\section*{Parasitic nucleation on the oxide between InAs trenches: what changes when one setting changes?}

Silicon carries an oxide mask with long parallel trenches in which InAs grows. Indium that lands on an oxide stripe of width $w$ diffuses to the trenches or meets other indium and forms a parasitic nucleus. The question is how the nucleation rate responds when one condition is changed.

\subsection*{Model and reference stripe}

The premises are:
\begin{itemize}
\item Indium adatoms are the one mobile species. They arrive at the uniform rate $F$ per area, diffuse with coefficient $D$ and do not desorb.
\item Both trench edges are perfect sinks, so the adatom density $n$ vanishes at $x=\pm w/2$.
\item The density is steady, and the stripe is still free of nuclei.
\item A cluster of $i$ adatoms is critical: one more makes it stable. Nuclei form at the rate $cDn^{i+1}$ per area, where $c$ has the dimension length$^{2i-2}$.
\end{itemize}

With the loss to nucleation left out, the balance $D\,n''+F=0$ gives
\begin{equation}
n(x)=\frac{F}{2D}\left(\frac{w^2}{4}-x^2\right)=\frac{Fw^2}{8D}\,(1-u^2),\qquad u=\frac{2x}{w}.
\end{equation}
The rate per unit length of stripe is the integral of $cDn^{i+1}$ across the width. With $dx=(w/2)\,du$ and
\begin{equation}
\int_{-1}^{1}(1-u^2)^{i+1}\,du=B\!\left(\tfrac12,\,i+2\right),
\end{equation}
where $B$ is the beta function, it becomes
\begin{equation}
J=cD\,\frac{w}{2}\left(\frac{Fw^2}{8D}\right)^{i+1}B\!\left(\tfrac12,\,i+2\right)\;\propto\;\frac{c\,F^{i+1}w^{2i+3}}{D^{i}} .
\end{equation}

The reference stripe has $w_0=$ 300 nm, length $L=$ 0.02 mm and temperature $T_0=$ 800 K. The assumed model parameters are $i=$ 2, $F_0=$ 0.5 nm$^{-2}$\,s$^{-1}$, $D_0=$ 0.01 mm$^2$\,s$^{-1}$ and $c_0=$ 5 nm$^2$. They give $J_0=$ 1.22 mm$^{-1}$\,s$^{-1}$.

Nucleation events are taken as independent. A stripe is then still clean after time $t$ with probability $e^{-JLt}$, and the mean wait for the first nucleus is $\tau=1/(JL)$. For the reference stripe $\tau_0=$ 41.0 s.

Each new nucleus takes $i+1$ adatoms. Over the reference stripe and all changed stripes below, the largest fraction of the supply taken in this way is 1.6 per million, which supports leaving this loss out of the balance.

\subsection*{Change 1: a wider stripe}

\textbf{Question.} The width rises from 300 nm to 400 nm. What happens to $J$?

\textbf{Reasoning.} Adatoms have farther to go, so they accumulate, and there is more area on which to nucleate. Both effects raise $J$. The width grows by the factor $4/3$ and the density by its square, $16/9$, which lies between $3/2$ and 2. Nucleation takes the cube of the density, a factor between $27/8$ and 8. The extra area multiplies this by $4/3$, so the answer must lie between $9/2$ and $32/3$.

\textbf{Calculation.}
\begin{equation}
\frac{J}{J_0}=\left(\frac{w_1}{w_0}\right)^{2i+3}=\left(\frac43\right)^{7}.
\end{equation}
This is a factor of 7.49. To restore $J_0$ on the wider stripe, the flux must obey $F^{i+1}w^{2i+3}=\text{const}$:
\begin{equation}
F=F_0\left(\frac{w_0}{w_1}\right)^{(2i+3)/(i+1)} .
\end{equation}
It has to drop to 0.256 nm$^{-2}$\,s$^{-1}$.

\subsection*{Change 2: half the flux, same dose}

\textbf{Question.} The flux is halved and the growth time doubled. Does the stripe stay cleaner, although it is exposed for longer?

\textbf{Reasoning.} Halving $F$ halves the density everywhere. Three adatoms must come together, so $J$ falls to $1/8$. The doubled time gives back a factor of 2. The exponent $JLt$ thus falls to $1/4$, and the stripe stays cleaner.

\textbf{Calculation.} At fixed dose $Ft$,
\begin{equation}
JLt\;\propto\;F^{i+1}\,\frac1F=F^{i}.
\end{equation}
For a reference growth time of 30 s, the probability of a clean stripe rises from 0.481 to 0.833.

\subsection*{Change 3: a hotter surface}

\textbf{Question.} The temperature rises from 800 K to 850 K, with $F$ and $i$ unchanged and still no desorption. Faster adatoms meet more often. Does $J$ rise?

\textbf{Reasoning.} It falls. Faster diffusion contributes one factor $D$ to the encounters, but it also empties the stripe, which contributes $D^{-(i+1)}$. The net factor is $D^{-i}$. Heat also breaks up critical clusters, which lowers $c$.

For the size, let critical clusters be in equilibrium with adatoms, with temperature-independent prefactors:
\begin{equation}
D\propto e^{-E_d/k_BT},\qquad c\propto e^{E_c/k_BT},
\end{equation}
where $E_d$ is the diffusion barrier and $E_c$ the energy released when $i$ separate adatoms form the critical cluster. Then
\begin{equation}
J\propto \exp\!\left(\frac{E_c+iE_d}{k_BT}\right),\qquad
\frac{d\ln J}{d\ln T}=-\frac{E_c+iE_d}{k_BT}.
\end{equation}
With the assumed values $E_d=$ 0.25 eV and $E_c=$ 0.3 eV, this slope is −11.6 at $T_0$. Multiplied by the relative temperature rise, it predicts a factor of 0.484. Since $1/T$ is convex, the tangent overstates the fall.

\textbf{Calculation.}
\begin{equation}
\frac{J}{J_0}=\exp\!\left[\frac{E_c+iE_d}{k_B}\left(\frac1{T_1}-\frac1{T_0}\right)\right].
\end{equation}
The factor is 0.505.

\subsection*{Change 4: an extra trench in the stripe}

\textbf{Question.} A trench of negligible width is cut along the middle of the reference stripe. How does the total rate on the two halves compare with $J_0$?

\textbf{Reasoning.} Almost no oxide is removed, so the area effect is absent. The longest path to a sink is halved, however, and the peak density falls to $1/4$. Its cube is $(1/4)^3$, and this is the factor for the total rate, because the profile keeps its shape on each half.

\textbf{Calculation.} For a trench at the fraction $s$ of the width, the two parts add up to
\begin{equation}
\frac{J}{J_0}=s^{2i+3}+(1-s)^{2i+3}.
\end{equation}
At $s=1/2$ the factor is 0.0156. Since $s^{2i+3}$ is convex for $0<s<1$, the middle is the best position. At $s=1/4$ the factor is 0.134: the wider part dominates the sum.

The sum over the two parts is plotted against the trench position $s$, with $i=$ 2 and the width, flux and temperature of the reference stripe held fixed. It falls from 1 at either edge to its minimum in the middle. A trench at $s=2/5$ gives 1.9 times the minimum rate.

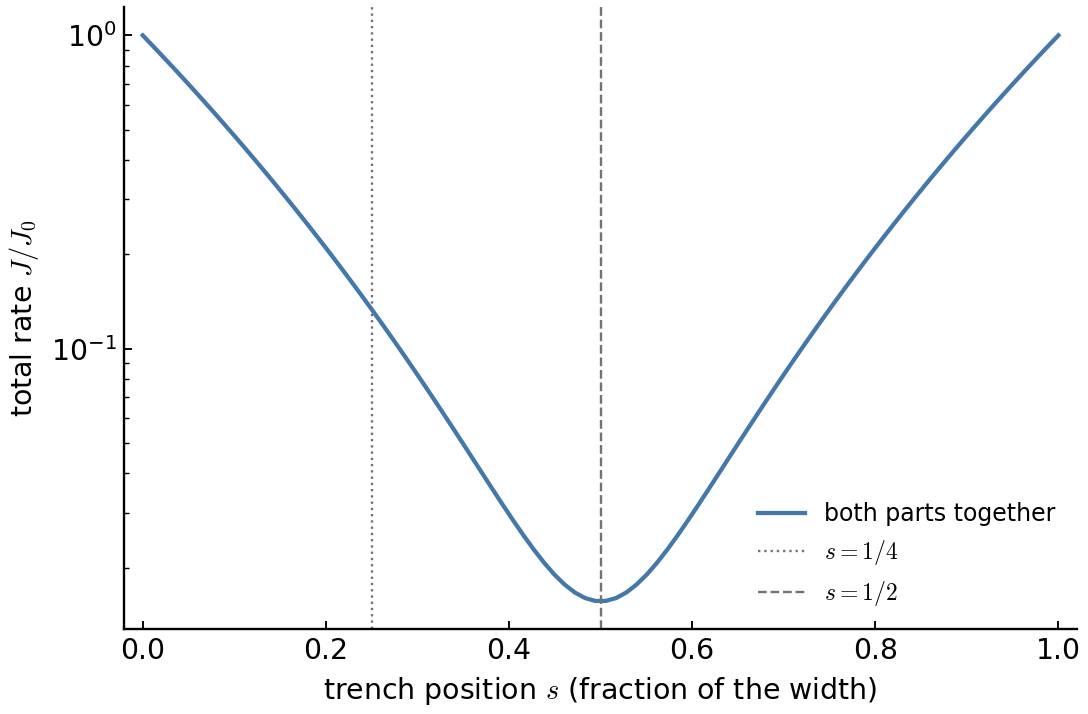

\subsection*{Change 5: a trench that stops taking indium}

\textbf{Question.} One of the two edges of the reference stripe becomes reflecting. Does $J$ merely double?

\textbf{Reasoning.} No. At a reflecting edge the density has zero slope, exactly as at the centre of a symmetric stripe. The damaged stripe is therefore one half of a stripe of width $2w$. Its peak density is four times higher, and the cube of 4 gives the factor.

\textbf{Calculation.}
\begin{equation}
\frac{J}{J_0}=\frac12\,2^{2i+3}=2^{2i+2}.
\end{equation}
The factor is 64, the inverse of that for the central trench.

\subsection*{Summary for the model stripe}

\begin{center}
\begin{tabular}{lll}
Change & $J/J_0$ & $\tau$ (s)\\ \hline
none & 1 & 41.0\\
width 400 nm & 7.49 & 5.47\\
half the flux & 0.125 & 328\\
temperature 850 K & 0.505 & 81.1\\
central extra trench & 0.0156 & 2620\\
one edge reflecting & 64 & 0.640
\end{tabular}
\end{center}

To predict a change that keeps $i$ and the shape of the density profile, first find its effect on the adatom density, raise that factor to the power $i+1$, and then multiply by the changes in area, $D$ and $c$.